\section*{Metropolis--Hastings acceptance from detailed balance}

A Monte Carlo run that accepts or rejects trial moves needs an acceptance rule that leaves the chosen distribution $\pi$ unchanged. This page derives the rule twice, lists what each derivation assumes, and applies it to a lattice gas in which the number of possible moves changes from one configuration to the next.

\subsection*{The model and its moves}

The model system is a layer of wiring-metal adatoms on a liner surface. The sites form a finite square lattice with free edges, each site holds at most one adatom, and the number $N$ of adatoms is fixed. A configuration $x$ is the set of occupied sites. With $B(x)$ the number of nearest-neighbour pairs of adatoms and $\varepsilon>0$ an assumed bond energy, the energy and the target distribution are
\begin{equation}
E(x)=-\varepsilon B(x),\qquad
\pi(x)=\frac{e^{-\beta E(x)}}{Z},\qquad \beta=\frac{1}{k_{\mathrm B}T},
\end{equation}
where $Z$ normalises $\pi$.

A trial move is made as follows.
\begin{enumerate}
\item Choose one of the $N$ adatoms with equal probability. Let it sit on site $i$, and let $m_i(x)$ be the number of empty nearest neighbours of $i$.
\item If $m_i(x)>0$, choose one of these empty sites, $j$, with equal probability. The trial configuration $y$ has the adatom on $j$ instead of $i$.
\item If $m_i(x)=0$, the trial configuration is $x$ itself.
\end{enumerate}
The sets $x$ and $y\neq x$ determine $i$ and $j$, so a single hop leads from $x$ to $y$. Its probability and that of the reverse hop are
\begin{equation}
q(x,y)=\frac{1}{N\,m_i(x)},\qquad q(y,x)=\frac{1}{N\,m_j(y)} .
\label{eq:hop}
\end{equation}
The count $m_j(y)$ is taken after the hop, when site $i$ is empty. The two probabilities differ whenever the adatom has different numbers of empty neighbours before and after the hop.

\subsection*{Statement of the result}

The derivations use a general finite set of states, a distribution $\pi(x)>0$, and a proposal $q(x,y)\ge 0$ with $\sum_y q(x,y)=1$. A trial state $y\ne x$ is accepted with probability $a(x,y)$. If it is rejected, $x$ is entered in the record once more. The transition probabilities are then
\begin{equation}
P(x,y)=q(x,y)\,a(x,y)\quad(y\neq x),\qquad
P(x,x)=1-\sum_{y\neq x}q(x,y)\,a(x,y).
\label{eq:kernel}
\end{equation}
Two abbreviations shorten the algebra:
\begin{equation}
\rho(x,y)=\pi(x)\,q(x,y),\qquad
r(x,y)=\frac{\rho(y,x)}{\rho(x,y)}=\frac{\pi(y)\,q(y,x)}{\pi(x)\,q(x,y)} .
\end{equation}
The ratio $r(x,y)$ is needed for moves that can be proposed, and for these $\rho(x,y)>0$.

The \emph{Hastings family} for given $\pi$ and $q$ consists of the rules
\begin{equation}
a(x,y)=s(x,y)\,\frac{r(x,y)}{1+r(x,y)},\qquad s(x,y)=s(y,x)\ge 0,
\label{eq:family}
\end{equation}
with $s$ small enough that $a\le 1$ in both directions. Barker's rule is the member $s=1$, that is, $a_{\mathrm B}=r/(1+r)$.

The result has three parts.
\begin{itemize}
\item The Metropolis--Hastings rule
\begin{equation}
a_{\mathrm M}(x,y)=\min\left[1,\;\frac{\pi(y)\,q(y,x)}{\pi(x)\,q(x,y)}\right]
\label{eq:mh}
\end{equation}
gives detailed balance, $\pi(x)P(x,y)=\pi(y)P(y,x)$ for all $x$ and $y$.
\item Hence it gives global balance, $\sum_x\pi(x)P(x,y)=\pi(y)$.
\item It belongs to the Hastings family, and no member of that family has a larger acceptance probability for any proposed move.
\end{itemize}

\subsection*{First derivation: equal flows between two states}

This route imposes detailed balance and solves for the acceptance probability.

\textbf{Step 1: the condition on a pair.} For $y\ne x$, insert the kernel \eqref{eq:kernel} into detailed balance:
\begin{equation}
\rho(x,y)\,a(x,y)=\rho(y,x)\,a(y,x)\equiv f(x,y).
\label{eq:flow}
\end{equation}
The number $f(x,y)$ is the probability flow from $x$ to $y$ per step when the states are distributed by $\pi$. The condition says that $f(x,y)=f(y,x)$.

\textbf{Step 2: the bound.} Both acceptance probabilities lie between 0 and 1. The left side of \eqref{eq:flow} gives $f\le\rho(x,y)$, and the middle expression gives $f\le\rho(y,x)$. Therefore
\begin{equation}
0\le f(x,y)\le \min[\rho(x,y),\rho(y,x)] .
\label{eq:bound}
\end{equation}
Conversely, each symmetric $f$ within these limits defines a valid rule $a(x,y)=f(x,y)/\rho(x,y)$ for the moves that can be proposed.

\textbf{Step 3: the largest solution.} The upper limit in \eqref{eq:bound} is itself symmetric in $x$ and $y$. It can therefore be reached for all pairs at once, and division by $\rho(x,y)$ gives
\begin{equation}
a(x,y)\le\frac{\min[\rho(x,y),\rho(y,x)]}{\rho(x,y)}
=\min[1,r(x,y)]=a_{\mathrm M}(x,y).
\end{equation}
If the reverse move cannot be proposed, $\rho(y,x)=0$ forces $f=0$, and the forward move is rejected.

\textbf{Step 4: the link to the Hastings family.} Let both $\rho(x,y)$ and $\rho(y,x)$ be positive, and define
\begin{equation}
s(x,y)=f(x,y)\left[\frac{1}{\rho(x,y)}+\frac{1}{\rho(y,x)}\right].
\end{equation}
This $s$ is symmetric because $f$ is. Solving for $f$ and dividing by $\rho(x,y)$ gives
\begin{equation}
a(x,y)=s(x,y)\,\frac{\rho(y,x)}{\rho(x,y)+\rho(y,x)}
=s(x,y)\,\frac{r(x,y)}{1+r(x,y)} ,
\end{equation}
which is \eqref{eq:family}. Read backwards, the same lines show that each member of the family has a symmetric flow. The family is thus the full set of solutions of \eqref{eq:flow}, and $a_{\mathrm M}$ is its largest member. The corresponding factor is
\begin{equation}
s_{\mathrm M}=1+\min\left(r,\frac1r\right),\qquad
\frac{a_{\mathrm B}}{a_{\mathrm M}}=\frac{1}{s_{\mathrm M}} .
\end{equation}
Since $1<s_{\mathrm M}\le2$, Barker's rule accepts a move with at least half the Metropolis--Hastings probability, and with exactly half at $r=1$.

\textbf{Step 5: global balance.} For $y=x$ detailed balance is an identity. Summing it over all $x$ gives
\begin{equation}
\sum_x\pi(x)P(x,y)=\pi(y)\sum_xP(y,x)=\pi(y).
\end{equation}
The last equality uses the unit row sum of $P$. The diagonal term in \eqref{eq:kernel} supplies that unit sum, and this is the place where the repeated entry of $x$ after a rejection enters the proof.

\subsection*{Second derivation: a swap that preserves volume}

This route does not impose detailed balance. It represents one Monte Carlo step as a volume-preserving map and reads the balance conditions from the map.

\textbf{Step 1: a uniform point.} Let the current state $X$ be distributed by $\pi$, and draw the trial state $Y$ from $q(X,\cdot)$. The pair $(X,Y)$ has the value $(x,y)$ with probability $\rho(x,y)$. Draw $U$ uniformly from $(0,1)$, independently of the pair, and set
\begin{equation}
H=U\,\rho(X,Y).
\end{equation}
Picture a column of height $\rho(x,y)$ over each pair $(x,y)$. The columns together form the region
\begin{equation}
A=\{(x,y,h):\;0<h<\rho(x,y)\}.
\end{equation}
Given the pair, $H$ has density $1/\rho(x,y)$ along its column. The pair has probability $\rho(x,y)$, so the joint density is $\rho(x,y)\cdot 1/\rho(x,y)=1$ throughout $A$. The point $W=(X,Y,H)$ is therefore uniform in $A$, where volume means length along a column, summed over columns. The total volume is $\sum_{x,y}\rho(x,y)=1$.

\textbf{Step 2: the swap.} Define $S(x,y,h)=(y,x,h)$. The map exchanges columns and keeps heights, so it preserves volume, and applying it twice restores the point. A swapped point lies in $A$ if it came from
\begin{equation}
C=A\cap S(A)=\{(x,y,h):\;0<h<\min[\rho(x,y),\rho(y,x)]\}.
\end{equation}
Because $S$ is its own inverse, $S(C)=C$. Now define
\begin{equation}
M(w)=\begin{cases}S(w), & w\in C,\\ w, & w\in A\setminus C.\end{cases}
\end{equation}
The map $M$ takes $A$ onto itself, preserves volume, and is its own inverse.

\textbf{Step 3: the acceptance probability.} Let the next state $X'$ be the first entry of $M(W)$. It is $Y$ if $W\in C$ and $X$ otherwise. Since $H<\rho(X,Y)$ holds by construction, $W\in C$ means $H<\rho(Y,X)$, or $U<r(X,Y)$. For a uniform $U$ this has probability
\begin{equation}
\int_0^1 \theta\bigl(r(x,y)-u\bigr)\,du=\min[1,r(x,y)],
\end{equation}
with $\theta$ the unit step function. This is \eqref{eq:mh}. The points in $A\setminus C$ are the rejected moves, and they contribute $X'=X$ to the record. The step from $X$ to $X'$ therefore has the kernel \eqref{eq:kernel} with $a=a_{\mathrm M}$.

\textbf{Step 4: both balance conditions.} A volume-preserving map of $A$ onto itself takes a uniform point to a uniform point, so $M(W)$ is uniform in $A$. The first entry of a uniform point equals $x$ with probability $\sum_y\rho(x,y)=\pi(x)$. Hence $X'$ is distributed by $\pi$, which is global balance.

For detailed balance, set $V=M(W)$, so that $M(V)=W$. Both $W$ and $V$ are uniform in $A$. The pairs $(W,M(W))$ and $(V,M(V))=(M(W),W)$ therefore have the same joint distribution. Their first entries are $(X,X')$ and $(X',X)$, so
\begin{equation}
\pi(x)P(x,y)=\Pr(X=x,X'=y)=\Pr(X=y,X'=x)=\pi(y)P(y,x).
\end{equation}

\textbf{Step 5: the largest acceptance.} Take any member $a$ of the Hastings family. For $y\neq x$, mark the lower part of each column up to the height
\begin{equation}
\rho(x,y)\,a(x,y)=s(x,y)\,\frac{\rho(x,y)\,\rho(y,x)}{\rho(x,y)+\rho(y,x)} .
\end{equation}
Call the marked set $D$. From $a\le1$ follows $D\subset A$. The marked height is symmetric in $x$ and $y$, so $S(D)=D$ and hence $D\subset S(A)$. Together these give $D\subset C$. Comparing lengths in one column yields $\rho(x,y)a(x,y)\le\min[\rho(x,y),\rho(y,x)]$, or $a\le a_{\mathrm M}$. With $D$ in place of $C$, steps 2 to 4 also prove both balance conditions for this member, Barker's rule included.

\subsection*{What each route assumes}

Both routes assume a finite set of states, positive $\pi$, and a normalised proposal that depends on the current state alone. Both need the ratio $\pi(y)/\pi(x)$ but not $Z$, which cancels in $r$. Both count a rejected move as a new entry of the old state.

\textbf{The first route} takes detailed balance as its starting condition. It further assumes that the acceptance probability is a function of the pair $(x,y)$ with values between 0 and 1. It makes no assumption about how the random decision is produced. In return it finds all rules of this kind that satisfy detailed balance.

\textbf{The second route} takes a current state distributed by $\pi$ and a uniform random number independent of the current and trial states. It also uses the fact that exchanging the two states preserves volume. Detailed balance is an outcome here. The definition \eqref{eq:family} of the family enters in step 5, where it supplies the symmetric height.

Neither route assumes that every state can be reached from every other. Neither therefore proves that a run started elsewhere approaches $\pi$. For a finite chain that has $\pi$ as a stationary distribution, the convergence theorem gives this approach if the chain is also irreducible and aperiodic.

\subsection*{The rule for adatom hops}

Inserting \eqref{eq:hop} into \eqref{eq:mh} gives, for a hop from $i$ to $j$,
\begin{equation}
a_{\mathrm M}(x,y)=\min\left[1,\;\frac{m_i(x)}{m_j(y)}\,
e^{\beta\varepsilon[B(y)-B(x)]}\right].
\label{eq:hoprule}
\end{equation}
A square of four sites with two adatoms shows the effect of the factor $m_i/m_j$. There are four \emph{side} configurations with neighbouring adatoms and energy $-\varepsilon$, and two \emph{diagonal} configurations with energy 0. In a side configuration each adatom has one empty neighbour, so each diagonal configuration is proposed with probability $1/2$. In a diagonal configuration each adatom has two empty neighbours, so each side configuration is proposed with probability $1/4$.

With $b=e^{-\beta\varepsilon}<1$, the ratio is $r=b/2$ from side to diagonal and $r=2/b$ for the reverse hop. The target probability of finding a diagonal configuration is
\begin{equation}
p_{\mathrm d}=\frac{2b}{4+2b}=\frac{b}{2+b}.
\end{equation}

Suppose the factor $m_i/m_j$ is left out. The acceptance probabilities become $b$ and 1, and the chain balances a different distribution $\nu$. Its flows obey $\nu_{\mathrm{side}}\,b/2=\nu_{\mathrm{diag}}/4$ for each pair, so $\nu_{\mathrm{diag}}=2b\,\nu_{\mathrm{side}}$, and the diagonal probability is $4b/(4+4b)=b/(1+b)$. This exceeds $p_{\mathrm d}$ for every $b>0$.

Suppose instead that \eqref{eq:hoprule} is used but rejected moves are not entered again. Every accepted hop leads from a side to a diagonal configuration or back. The record then alternates between the two kinds, and the diagonal fraction tends to $1/2$ at every temperature.

Compared with the Metropolis--Hastings rule, both errors give too large a diagonal fraction at every temperature shown. The fractions are plotted against $k_{\mathrm B}T/\varepsilon$ for the square of four sites with two adatoms. Leaving out $m_i/m_j$ still gives a fraction that falls towards zero on cooling, whereas leaving out the repeated entries holds it at $1/2$, farthest from the correct value at low temperature.

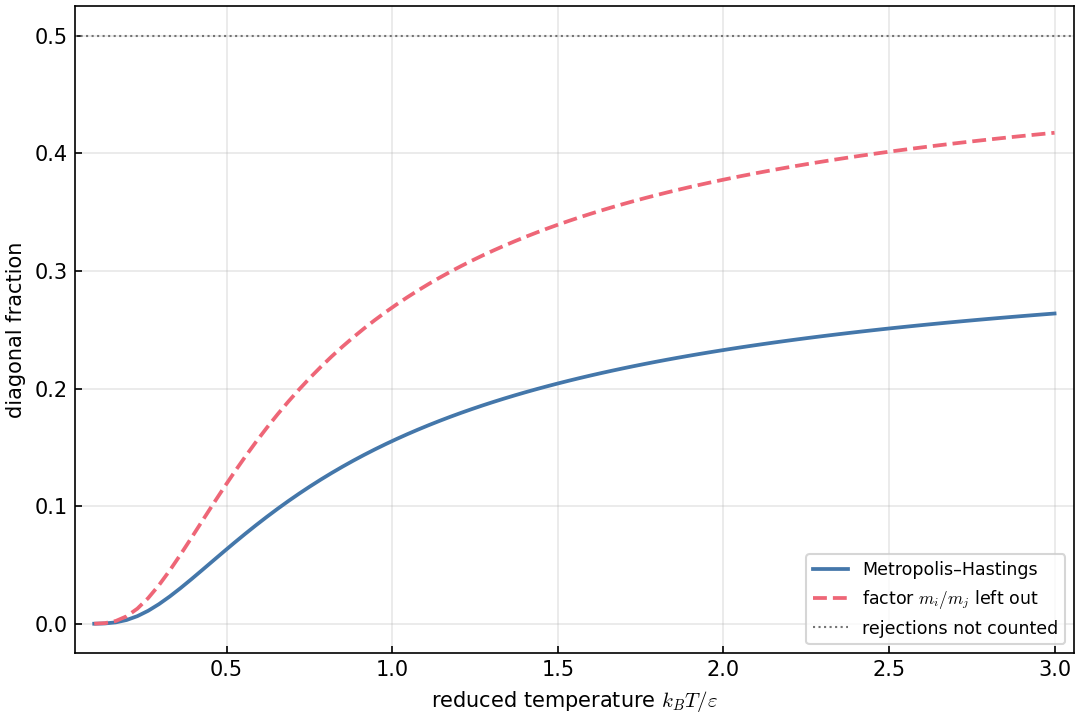

At 500 K and with an assumed bond energy of 0.06 eV, $b=0.248$. The model gives these values:

\begin{center}
\begin{tabular}{lccc}
Rule & side to diagonal & diagonal to side & diagonal fraction\\
\hline
Metropolis--Hastings & 0.124 & 1 & 0.110\\
Barker & 0.110 & 0.890 & 0.110\\
Factor $m_i/m_j$ left out & 0.248 & 1 & 0.199\\
Rejections not counted & 0.124 & 1 & 1/2
\end{tabular}
\end{center}

The second and third columns are acceptance probabilities. Averaged over the target distribution, the fraction of accepted trial moves is
\begin{equation}
\bar a_{\mathrm M}=\frac{2b}{2+b},\qquad
\bar a_{\mathrm B}=\frac{4b}{(2+b)^2},
\end{equation}
which is 0.221 for Metropolis--Hastings and 0.197 for Barker's rule. The two rules sample the same distribution, and the first accepts more of the same proposals.